Student: Young's modulus is a constant. Why would it depend on the side L of my simulated graphene cell?

Lecturer: Thermal ripples screen it. Take a graphene-like model: a classical continuum sheet without tension, height h, in-plane displacements integrated out,

F = ∫d²r [½κ(∇²h)² + ⅛Y(Pᵀᵢⱼ ∂ᵢh ∂ⱼh)²],

with Pᵀ the transverse projector. Measure h in units of √(kT/κ): one coupling remains, kTY/κ², an inverse length squared. With no other length, κ_R/κ and Y_R/Y depend on q/q*, where q* ∝ √(kTY)/κ.

Student: A proportionality won't tell me whether my cell is large.

Lecturer: Then use the self-consistent screening approximation, which drops vertex corrections. Write G(k) = kT/(κ_R k⁴), ∫ₖ = ∫d²k/(2π)², θ for the angle between q and k, and d_c for the number of height components:

κ_R(q) = κ + ∫ₖ Y_R(k) sin⁴θ G(|q−k|)
1/Y_R(q) = 1/Y + (d_c/2kT) ∫ₖ k⁴ sin⁴θ G(k) G(|q−k|)

For q ≫ q*, insert bare values. Since ∫ₖ sin⁴θ/|q−k|⁴ = 3/(16πq²), d_c = 1 gives

κ_R ≈ κ[1 + (q*/q)²], Y_R ≈ Y[1 − ½(q*/q)²], q*² = 3kTY/(16πκ²).

With assumed κ = 1 eV and Y = 320 N/m, at 300 K the crossover size L* = 2π/q* is 3.58 nm.

Student: And below q* you extrapolate?

Lecturer: No, there the correction exceeds κ. Try κ_R ∝ q^(−η) and Y_R ∝ q^(η_u). Rotational invariance ties ∂ᵢh ∂ⱼh to the in-plane strain, so the vertex has no exponent of its own, and power counting gives η_u = 2 − 2η. The amplitudes then require

d_c I(η) = 2 I(2−2η), I(a) = ∫ₖ sin⁴θ k^a/|e−k|^(4−η),

with e a unit vector and θ measured from it. The integrals give d_c = 8(1−η²)/[η(4−η)], hence

η = 4/[d_c + √(16 − 2d_c + d_c²)].

This tends to 1 − 3d_c/16 for small d_c and 2/d_c for large d_c. For d_c = 1, η = 0.821 and η_u = 0.358. Also ⟨h²⟩ = ∫ₖ G ∝ L^(2−η), so the roughness exponent is ζ = 1 − η/2 = 0.590.

Student: Exponents aren't a modulus.

Lecturer: Assume κ_R = κ(q*/q)^η below q* and κ above. For q ≪ q* the screening integral gives

Y_R ≈ Y/[c(q*/q)^(2−2η) + b],

with c = (8π/3) I(η) = 1.49 and leading correction b = 5/4 − 1/[4(1−η)] = −0.145. Reading a cell at q = 2π/L:

L = 1 nm: Y_R = 308 N/m (large-q form)
L = 20 nm: 122 N/m
L = 200 nm: 51.9 N/m

Student: But my strain is linear at low tension. Doesn't that kill anomalous elasticity?

Lecturer: Check the cell size. Apply isotropic tension σ and keep the same κ_R. Flattening adds to the Hookean strain

Δε = (kT/8π) ∫q dq [1/(κ_R q²) − 1/(κ_R q² + σ)].

Let σ* = κq*², s = σ/σ* and α = η/(2−η) = 0.696. Then

s ≪ 1: Δε ≈ (kT/8πκ) {πs^α/[(2−η) sin πα] − s[1/(2−2η) − ½]}
s ≫ 1: Δε ≈ (kT/8πκ) [½ ln s + 1/η]

As α < 1, the strain of an infinite sheet goes as σ^α at low tension. A cell with L ≫ L* cuts the integral at q_L = 2π/L. Below σ_L = σ*(q_L/q*)^(2−η) the response is linear again, with a slope growing as L^(2−2η), the inverse of Y_R's scaling. For L = 200 nm, the anomalous window lies between σ_L = 0.00430 N/m and σ* = 0.494 N/m. Your linear run belongs below it if σ ≪ σ_L.

At low tension both finite cells turn to a linear response and drop below the infinite sheet, which keeps the shallower slope α; the larger cell follows it down to lower tension. The curves show Δε from the integral over q, cut at q_L for L = 20 nm and 200 nm and uncut for the infinite sheet, with κ = 1 eV, Y = 320 N/m and a temperature of 300 K held fixed.

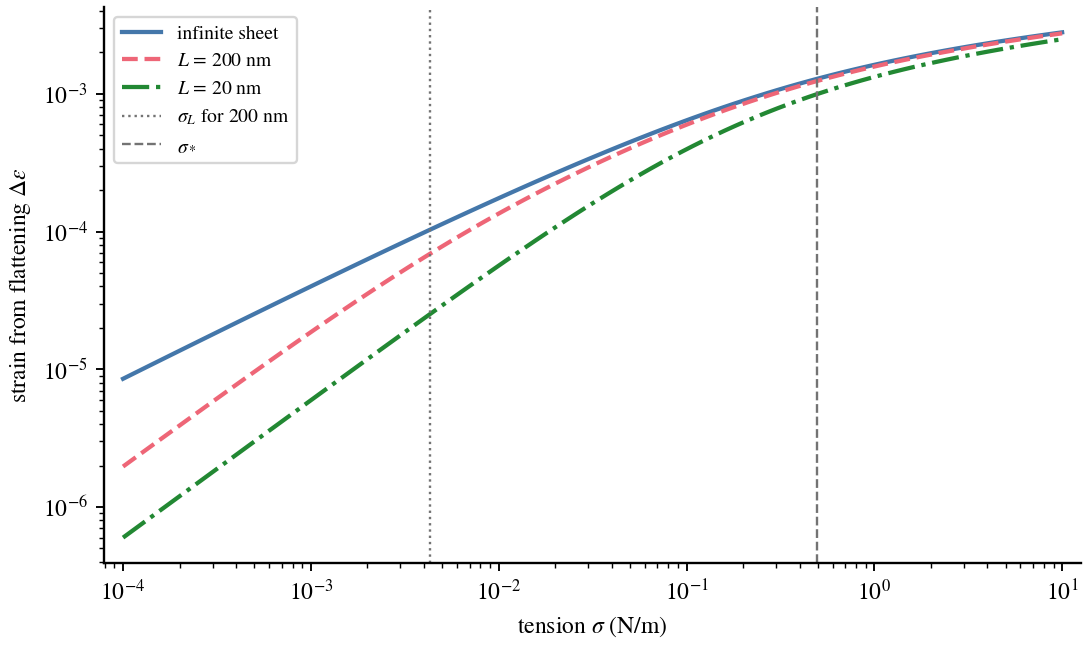

